SATURATION FRONT OF IRON IN A BORON-IMPLANTED GETTERING LAYER
Solution key, 25 marks

PROBLEM

A silicon wafer carries a boron-implanted layer with Nt traps for iron per volume, uniform from the entrance face x = 0 to the depth L = 2000 nm. From t = 0 a source holds the mobile iron concentration at the entrance at Cs. The premises of the model are:

• Mobile iron diffuses with a constant diffusivity D.
• Each trap binds one iron atom, irreversibly and at once on arrival. A sharp front x_f(t) therefore separates full traps from empty ones, and the mobile concentration is zero at the front and beyond it.
• The layer holds no iron at t = 0, and ε = Cs/Nt is much smaller than 1.

A second sample without traps, free of iron at t = 0, has the same D and the same source. It is treated as a half-space.

The following readings were made for this exercise and rounded as data are.

Front depth x_i at time t_i:
t = 10 s: 580 nm
t = 20 s: 790 nm
t = 30 s: 970 nm
t = 40 s: 1150 nm
t = 60 s: 1380 nm
Standard deviation of each depth: δ = 20 nm.

Iron per area at the last time, T = 60 s:
Implanted layer, trapped plus mobile: Q = 8.4 × 10¹² cm⁻², standard deviation σ_Q = 3 × 10¹¹ cm⁻².
Trap-free sample: S = 7.5 × 10¹⁰ cm⁻², standard deviation σ_S = 3 × 10⁹ cm⁻².

All errors are independent and have zero mean.

(a) Derive the law of the front for small ε, with its first correction. [6]
(b) Relate Q and S to the parameters. Show why the front and Q alone cannot separate D from Cs. [4]
(c) Infer Nt, D and Cs. [5]
(d) Derive how the errors of the data carry through. [6]
(e) Check the premise on ε with the inferred values. [2]
(f) Predict when the layer is full. [2]

SOLUTION

(a) Law of the front [6]

Behind the front all traps are full, so the mobile iron obeys

∂C/∂t = D ∂²C/∂x² for 0 < x < x_f, with C(0,t) = Cs and C(x_f,t) = 0. [1]

An advance dx_f needs Nt dx_f atoms per area, and the diffusive flux at the front delivers them:

Nt dx_f/dt = −D ∂C/∂x at x = x_f. [1]

Try x_f = 2λ√(Dt) with a constant λ. The diffusion equation and both boundary values are satisfied by

C = Cs [1 − erf(x/(2√(Dt)))/erf λ]. [1]

Its slope at the front is −Cs exp(−λ²)/(√(πDt) erf λ), and the front speed is λ√(D/t). The balance at the front becomes

√π λ exp(λ²) erf λ = Cs/Nt = ε. [1]

The left side rises steadily from zero with λ, so each ε fixes one λ. For small λ it expands as 2λ² + 4λ⁴/3 + …, which inverts to

λ² = ε/2 − ε²/6 + …

With x_f² = 4λ²Dt this gives

x_f² = (2 D Cs t/Nt)(1 − ε/3 + …). [1]

To leading order in ε the filled depth is therefore

x_f = √(2 D Cs t/Nt). [1]

(b) The two amounts per area [4]

Write X for the front depth at time T. The layer holds Nt X trapped atoms per area. Integrating the profile of part (a) from 0 to X, and using the equation for λ, gives Nt X [exp(λ²) − 1] mobile atoms per area. The sum is

Q = Nt X exp(λ²) = Nt X (1 + ε/2 + …),

so to leading order Q = Nt X. [1]

In the trap-free half-space the profile is C = Cs erfc(x/(2√(Dt))). Since the integral of erfc(z) from 0 to ∞ is 1/√π,

S = 2 Cs √(DT/π). [1]

To leading order the front depends on D and Cs through their product alone, and Q adds Nt. If D is multiplied by any factor k and Cs is divided by k, neither the front nor Q changes. [1]

The same replacement multiplies S by 1/√k. The reading S therefore separates the two parameters. [1]

(c) Inferred parameters [5]

The law of the front is written with the depth X at time T as its one unknown:

x_i = X r_i, where r_i = √(t_i/T).

All depths have the same standard deviation, so X follows from the minimum of Σ(x_i − X r_i)². Setting the derivative with respect to X to zero gives

X = Σ x_i r_i / Σ r_i². [1]

Here Σ r_i² = 2.67, and X = 1387 nm.

The sum of squared residuals divided by δ² is 1.94. Its expected value for five readings and one fitted parameter is 4. The scatter is thus below the expected one, and these readings do not call for a departure from the square-root law.

The five depth readings are compared with the fitted law x_f = X√(t/T), drawn for X = 1387 nm and T = 60 s. The readings lie close to the curve, some slightly above it and others slightly below.

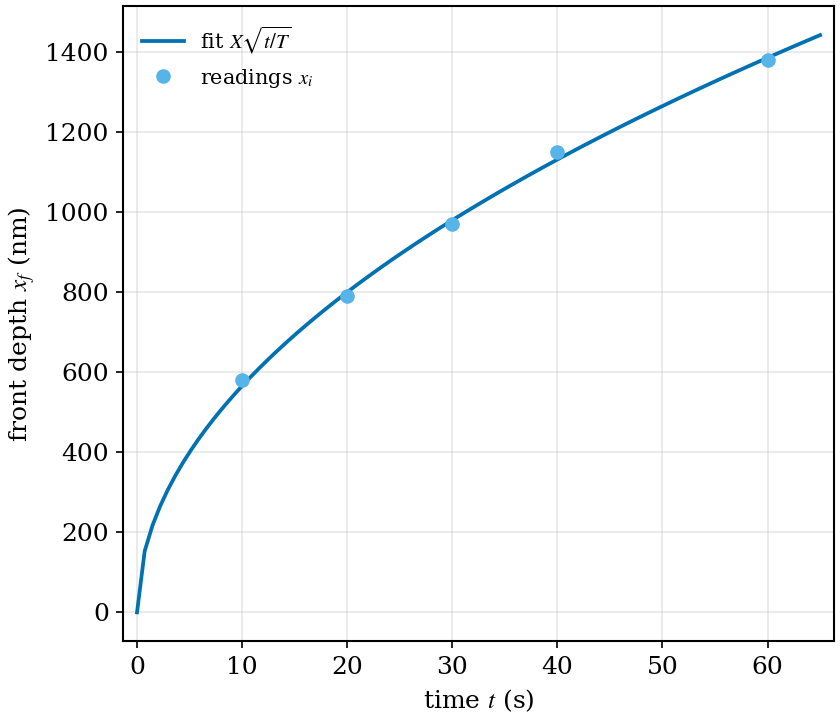

The relation Q = Nt X gives

Nt = Q/X = 6.06 × 10¹⁶ cm⁻³. [1]

The law of the front at time T then gives the product

D Cs = X² Nt/(2T) = X Q/(2T) = 9.71 × 10⁶ cm⁻¹ s⁻¹. [1]

The trap-free sample gives Cs √D = (S/2)√(π/T). Dividing the product by this quantity leaves √D, so

D = X² Q²/(π S² T) = 1.28 × 10⁻⁶ cm² s⁻¹. [1]

Dividing the product D Cs by D leaves

Cs = π S²/(2 X Q) = 7.59 × 10¹² cm⁻³. [1]

These are parameters of the model, inferred from the readings made for the exercise.

(d) Errors [6]

X is a linear combination of the depths with the weights r_i/Σ r_j². For independent errors its variance is δ² Σ r_i²/(Σ r_j²)², hence

σ_X = δ/√(Σ r_i²) = 12.2 nm. [1]

Let u denote a standard deviation divided by the value. The three inputs have

u_X = 0.88 %, u_Q = 3.6 %, u_S = 4.0 %.

The results are products of powers, so their logarithms are linear in ln X, ln Q and ln S. To first order in the errors,

δNt/Nt = −δX/X + δQ/Q
δD/D = 2 δX/X + 2 δQ/Q − 2 δS/S
δCs/Cs = −δX/X − δQ/Q + 2 δS/S. [1]

X, Q and S have independent errors. Squaring and averaging gives

u(Nt)² = u_X² + u_Q²
u(D)² = 4 (u_X² + u_Q² + u_S²)
u(Cs)² = u_X² + u_Q² + 4 u_S². [1]

With the numbers:

Nt = 6.06 × 10¹⁶ cm⁻³, relative error 3.7 %
D = 1.28 × 10⁻⁶ cm² s⁻¹, relative error 11 %
Cs = 7.59 × 10¹² cm⁻³, relative error 8.8 %. [1]

The errors of D and Cs are not independent. Multiplying their two expressions and averaging gives the relative covariance

cov = −2u_X² − 2u_Q² − 4u_S².

The correlation coefficient is cov/[u(D) u(Cs)] = −0.952. A reading S that is too high lowers D and raises Cs. [1]

For the product the covariance must be kept:

u(D Cs)² = u(D)² + u(Cs)² + 2 cov = u_X² + u_Q².

The error of S has cancelled. The product is known to 3.7 %, whereas dropping the covariance would give 14 %. [1]

Remark on the linear step: raising S by one σ_S with X and Q kept changes D by the factor (1 + u_S)⁻², which is a change of −7.54 %. The linear formula gives −8 %.

Remark on a better measurement: halving σ_S replaces u_S² by u_S²/4 and reduces the relative error of D from 11 % to 8.4 %.

(e) Check of the premise on ε [2]

The inferred values give

ε = Cs/Nt = 1.25 × 10⁻⁴. [1]

The corrections of parts (a) and (b) show what the leading-order formulas do to the results. Inserting X² = (2 D Cs T/Nt)(1 − ε/3), Q = Nt X (1 + ε/2) and S = 2 Cs √(DT/π) into the formulas of part (c) yields, to first order in ε,

Q/X = Nt (1 + ε/2)
X²Q²/(πS²T) = D (1 + ε/3)
πS²/(2XQ) = Cs (1 − ε/6).

The formulas thus overestimate Nt by 0.0063 % and D by 0.0042 %, and underestimate Cs by 0.0021 %. Each shift is less than one hundredth of the statistical error of the same parameter, so the leading-order inference is consistent with its premise. [1]

(f) Time to fill the layer [2]

The fitted depth X is smaller than L, so the front is still inside the layer at time T. Since x_f² grows in proportion to t, the front reaches L at

t_L = T (L/X)² = 125 s. [1]

L and T are taken as exact. Then δt_L/t_L = −2 δX/X, and the standard deviation of t_L is

2 u_X t_L = 2.2 s.

This prediction needs neither Q nor S, because the front data fix the ratio D Cs/Nt by themselves. [1]

RESULT

Nt = (6.06 × 10¹⁶) ± (2.2 × 10¹⁵) cm⁻³
D = (1.28 × 10⁻⁶) ± (1.4 × 10⁻⁷) cm² s⁻¹
Cs = (7.59 × 10¹²) ± (6.7 × 10¹¹) cm⁻³

The intervals are one standard deviation. The values of D and Cs must be quoted with their correlation coefficient −0.952 if they are to be combined.